# How the electronic $C/T$ responds to a change of temperature

Dear colleague,

**The question.** A bulk block of a model wiring metal is held at 0.01 K. It is clean, isotropic and in the normal state, with free-electron mass $m$ and an assumed electron density $n$ of 8 × 10²⁸ m⁻³. Let $C$ be the electronic heat capacity per volume, including the transverse electromagnetic field that the electrons damp. At fixed density, the temperature alone is changed to 0.005 K, 0.001 K or 0.1 K. Does $C/T$ rise or fall, and by how much?

## By reasoning

Free electrons give $C_0=\gamma_0T$, so their $C/T$ does not respond. The response comes from slow magnetic fluctuations. A transverse field of wave number $q$ induces currents that damp it, and it relaxes at a rate $r_q=c^2q^3/\Gamma$, where $\Gamma$ is a constant derived below.

A mode with $r_q\gg k_BT/\hbar$ contributes to $C/T$ in proportion to $1/r_q$. Summed over modes, this gives $\int q^2dq/q^3$, so equal intervals of $\ln q$ contribute equally. The lower end of the interval is the thermal wave number

$$q_T=\left(\frac{\Gamma k_BT}{\hbar c^2}\right)^{1/3}.$$

Cooling lowers $q_T$ and lengthens the interval. Hence $C/T$ rises on cooling and falls on warming, and equal temperature ratios give equal steps.

The wave number $q$ runs along the logarithmic axis of the plot, and the curves give the field's contribution to $C/T$ per unit $\ln q$, relative to its large-$q$ value, at 0.001 K, 0.01 K and 0.1 K, with $n$ fixed at 8 × 10²⁸ m⁻³. Each curve is flat at large $q$ and falls away near its own $q_T$. Each tenfold cooling moves this edge to smaller $q$ by the same distance, and the area gained between neighbouring curves is the rise of $C/T$.

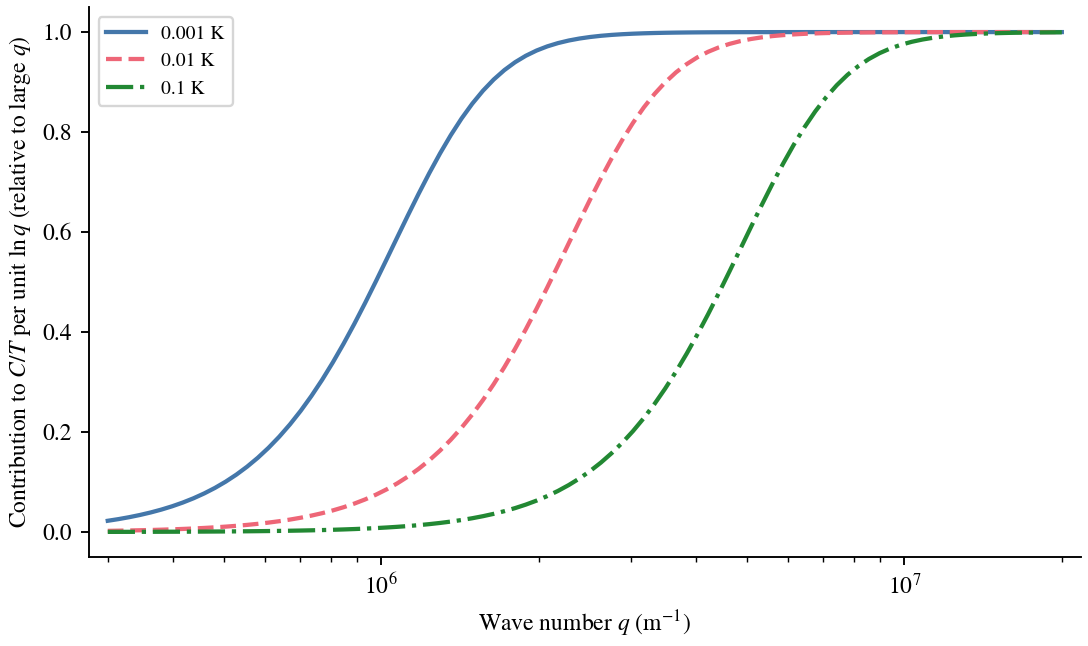

## By calculation

**Damping.** I use SI units and fields varying as $e^{i\mathbf q\cdot\mathbf r-i\omega t}$. The collisionless Boltzmann equation gives the transverse conductivity

$$\sigma_T=\frac{3ne^2}{4m}\int_{-1}^{1}\frac{(1-\mu^2)\,d\mu}{\eta-i(\omega-v_Fq\mu)},\qquad \eta\to0^+.$$

For $\omega\ll v_Fq$ the integral tends to $\pi/(v_Fq)$. Maxwell's equations then give the inverse propagator, with $\omega^2$ dropped against $c^2q^2$:

$$D^{-1}=c^2q^2-\frac{i\omega\sigma_T}{\varepsilon_0}=c^2q^2-\frac{i\Gamma\omega}{q},\qquad \Gamma=\frac{3\pi\omega_p^2}{4v_F},\quad \omega_p^2=\frac{ne^2}{\varepsilon_0m}.$$

The model uses this zero-temperature form for all $q$ up to a cutoff $Q$, which I assume equal to $k_F$.

**Free energy.** In the Gaussian approximation, the thermal free energy per volume of the two polarisations is

$$f=2\hbar\int\!\frac{d^3q}{(2\pi)^3}\int_0^\infty\!\frac{d\omega}{\pi}\,\frac{\arg D^{-1}}{e^{\hbar\omega/k_BT}-1}.$$

An undamped mode of frequency $\Omega$ fixes the sign and factor. Its argument is $-\pi$ above $\Omega$, and the frequency integral, with the factor $\hbar$, returns $k_BT\ln(1-e^{-\hbar\Omega/k_BT})$.

Here $\arg D^{-1}=-\arctan(\Gamma\omega/c^2q^3)$. With $u=q^3$ and $a=\Gamma\omega/c^2\ll Q^3$,

$$\int_0^{Q^3}\arctan\frac{a}{u}\,du\simeq a\left[\ln\frac{Q^3}{a}+1\right].$$

The frequency integral uses $\int_0^\infty x\,dx/(e^x-1)=\pi^2/6$. The terms without $\ln T$ go into a temperature-independent scale $T_1$:

$$f=-\frac b2T^2\ln\frac{T_1}{T},\qquad b=\frac{\Gamma k_B^2}{9\pi\hbar c^2}.$$

**Heat capacity.** From $\delta C=-T\,\partial^2f/\partial T^2$ follows

$$\delta C=bT\left[\ln\frac{T_1}{T}-\frac32\right]=bT\ln\frac{T_0}{T},\qquad T_0=T_1e^{-3/2}.$$

Inserting $n=k_F^3/3\pi^2$, $v_F=\hbar k_F/m$ and $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$ gives

$$b=\frac{\alpha k_F^2k_B^2}{9\pi\hbar c}.$$

Since $\gamma_0=mk_Fk_B^2/(3\hbar^2)$, this gives

$$\frac{\delta C}{C_0}=\lambda\ln\frac{T_0}{T},\qquad \lambda=\frac{\alpha}{3\pi}\frac{v_F}{c}.$$

**The response.** Subtracting the values at two temperatures removes $T_0$, and with it the cutoff:

$$\frac{(C/T)_{T}-(C/T)_{T_{\rm ref}}}{\gamma_0}=\lambda\ln\frac{T_{\rm ref}}{T}.$$

For the model metal $v_F$ is 1.54 × 10⁶ m/s, $\gamma_0$ is 69.4 J m⁻³ K⁻², and $\lambda$ is 3.99 × 10⁻⁶. Starting from 0.01 K:

| New temperature (K) | Change of $C/T$, in units of $\gamma_0$ | Sign |
|---|---|---|
| 0.005 | 2.76 × 10⁻⁶ | rise |
| 0.001 | 9.18 × 10⁻⁶ | rise |
| 0.1 | −9.18 × 10⁻⁶ | fall |

The last two changes are equal and opposite because their temperature ratios are reciprocal. On cooling to 0.001 K, $C$ therefore falls to slightly more than one tenth of its starting value, since $C/T$ has risen.

The result can also be inverted. For $C/T$ to rise by a fraction $s$ of $\gamma_0$, the temperature must become $T_{\rm ref}e^{-s/\lambda}$. For $s$ equal to 10⁻⁵, that is 8.13 × 10⁻⁴ K.

**Premises at these temperatures.** At 0.1 K, $k_BT/\hbar$ is below $v_Fq_T/100$ and $q_T$ is below $k_F/100$. Both ratios fall on cooling, as $T^{2/3}$ and $T^{1/3}$, so the two inequalities hold for every row. The collisionless premise requires a mean free path much longer than $1/q_T$. This length grows from 0.260 µm at 0.1 K to 1.21 µm at 0.001 K, so cooling makes the demand on purity stricter.